Air seam between floating gates: which air fraction sets the coupling?

Model and conventions

Two floating gates face each other across an isolation trench. Each facing surface is a flat conducting plate of length L = 20 nm along the trench and height h = 60 nm. The plates are a distance s = 20 nm apart. The trench has this same width s over its whole depth H = 250 nm, measured downwards from the tops of the gates.

An air seam of uniform width w = 6 nm starts level with the gate tops and runs down a distance b = 100 nm. Since b is larger than h, the seam covers the full facing height. Dielectric liners fill the rest of the width between the gates, and the same dielectric fills the trench below the seam. Its relative permittivity is k = 3.9, an assumed value. Air is given relative permittivity 1.

The coupling capacitance C is the magnitude of the charge on one facing surface divided by the voltage between the gates. The field is taken as that of a parallel-plate capacitor: it runs straight across the gap and has no fringe. There is no free charge in the gap. C₀ denotes the coupling of the same gap filled completely with the dielectric:

C₀ = ε₀ k L h / s

For the model trench, C₀ amounts to 12.9 elementary charges per volt. The quantity sought is the ratio C/C₀.

WRONG ATTEMPT: the answer reached here is false

W1. Air and liners lie in series between the plates, so C/C₀ = 1/[1 + (k − 1)f], where f is the air fraction.

W2. The air fraction is the seam volume divided by the trench volume: f = (L w b)/(L s H) = w b/(s H) = 0.120.

W3. Therefore C/C₀ = 0.742, and the seam removes 25.8 % of the coupling.

End of the wrong attempt.

The symptom

Make the trench twice as deep and fill the added depth with solid dielectric. The plates, the seam and the liners between the gates stay as they were. In the parallel-plate model the coupling therefore cannot change. Yet the fraction in W2 drops to 0.0600, and the ratio in W3 moves from 0.742 to 0.852. The attempt makes the coupling depend on material that the field does not cross.

A voltage count exposes the same fault without changing the trench. Apply U = 1 V between the gates. The capacitance from W3 then puts a charge per area σ = C U/(L h) on the plates. This charge produces a field σ/ε₀ in the air and σ/(k ε₀) in the liners. Multiply each field by the width it occupies:

Air: σ w/ε₀ = 0.868 V
Both liners: σ (s − w)/(k ε₀) = 0.519 V
Sum: 1.39 V

The sum has to equal the applied 1 V, and it exceeds it. The charge, and with it the capacitance, is too large.

The faulty line

The fault is in W2. The series formula in W1 needs the fraction of the path from plate to plate that lies in air. That is a ratio of widths, w/s. W2 supplies a ratio of volumes, which carries the extra factor b/H. This factor describes how far down the trench the seam reaches, and the depth direction is perpendicular to the field.

The mended derivation

Step 1. Let x run from one plate (x = 0) to the other (x = s), at any height where the gates face each other. Let κ(x) be the relative permittivity along this line: κ = 1 in the seam and κ = k in the liners.

Step 2. With no free charge in the gap, Gauss's law makes the electric displacement the same at every x. It equals the charge per area σ on the positive plate, so the field is

E(x) = σ/[ε₀ κ(x)]

Step 3. The voltage is the integral of the field across the gap. The air contributes the width w, and the two liners together contribute s − w:

U = ∫₀ˢ E dx = (σ/ε₀) [w + (s − w)/k]

Step 4. Define the width fraction f = w/s and insert w = f s:

U = (σ s/ε₀) [f + (1 − f)/k] = σ s [1 + (k − 1)f]/(ε₀ k)

Step 5. The charge on the facing surface is σ L h. Dividing by U gives

C = ε₀ k L h / {s [1 + (k − 1)f]}

Step 6. Division by C₀ = ε₀ k L h/s leaves

C/C₀ = 1/[1 + (k − 1)f], with f = w/s

The lined seam thus multiplies the coupling of the filled gap by 1/[1 + (k − 1)f]. The fraction removed is one minus this ratio, which is (k − 1)f/[1 + (k − 1)f].

Two limits confirm the form. For f = 0 the gap is filled and the ratio is 1. For f = 1 the gap is all air and the ratio is 1/k, the quotient of the two permittivities.

The integral in Step 3 depends on the total width of air, not on its position. A seam shifted towards one gate therefore gives the same coupling, provided that w is unchanged. The depths b and H do not appear, so the deepened trench keeps its coupling, as it must.

The size of the error

For the model trench the width fraction is f = 0.300. The results compare as follows.

Air fraction: wrong 0.120, right 0.300
C/C₀: wrong 0.742, right 0.535
Coupling removed: wrong 25.8 %, right 46.5 %
C in elementary charges per volt: wrong 9.59, right 6.92

The wrong attempt overstates the remaining coupling by 38.7 %. The voltage count shows the same factor: its sum is 1.39 times the applied voltage.

For a general trench of this shape, write the volume fraction as φ = f b/H. Then

C(wrong)/C(right) = [1 + (k − 1)f]/[1 + (k − 1)φ]

With k > 1 and b < H, φ is smaller than f and this quotient is larger than 1. The slip therefore understates the benefit of the seam. At b = H the two fractions coincide and the error vanishes. As H grows at fixed b, φ tends to zero and the quotient rises towards 1 + (k − 1)f, which is 1.87 for the seam above.

What the slip does to a seam specification

Suppose the coupling is to be brought to C/C₀ = 0.5. Solving the result of Step 6 for the seam width gives

w = s (C₀/C − 1)/(k − 1) = 6.90 nm

Using the volume fraction instead multiplies this width by H/b and asks for 17.2 nm. The space left for each of two equal liners shrinks from 6.55 nm to 1.38 nm. A seam built to the wrong width would have C/C₀ = 0.286, below the target, at the cost of liner thickness that the target did not require.

The coupling ratio from the width fraction falls faster as the seam widens and meets the target at 6.90 nm, while the ratio from the volume fraction meets it only at 17.2 nm. Both are plotted as C/C₀ against the seam width w, with s = 20 nm, b = 100 nm, H = 250 nm and k = 3.9 held fixed.

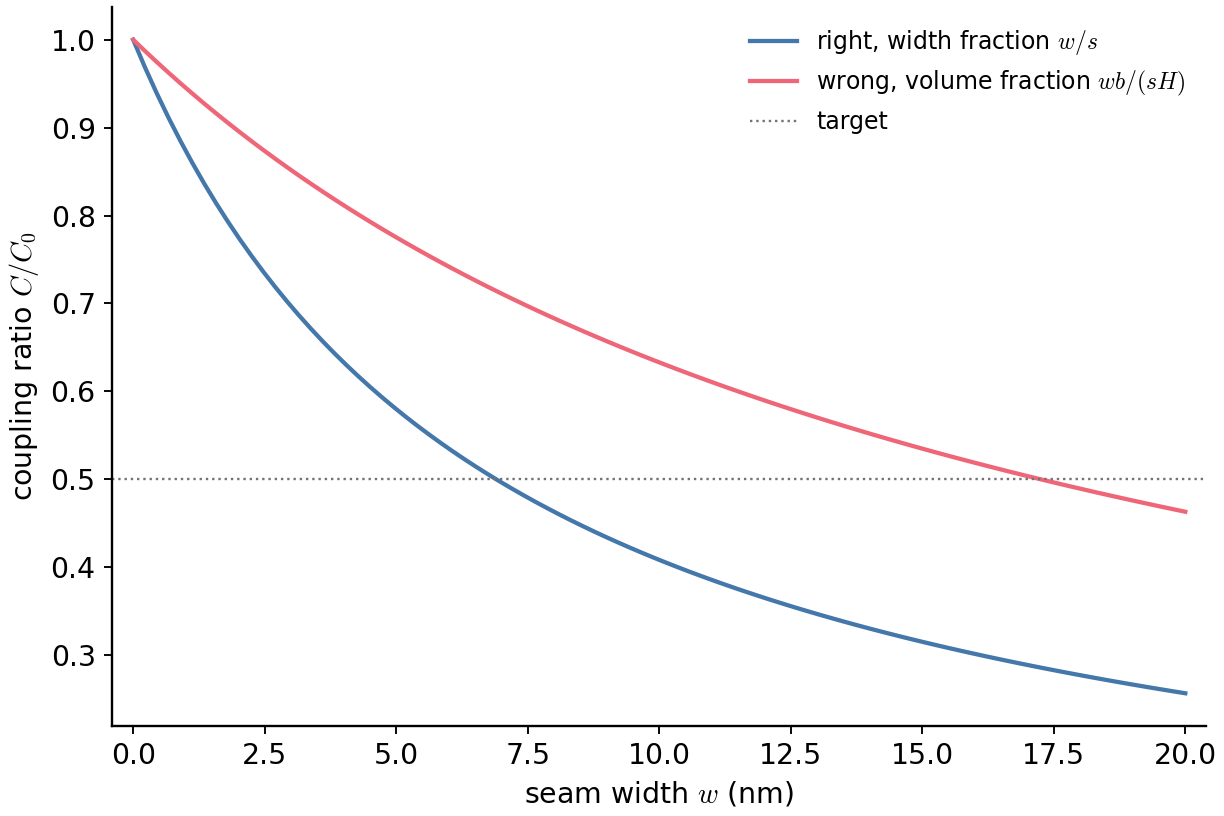

To find f for a trench of this kind, draw a straight line from one gate to the other and divide the length in air by the whole length.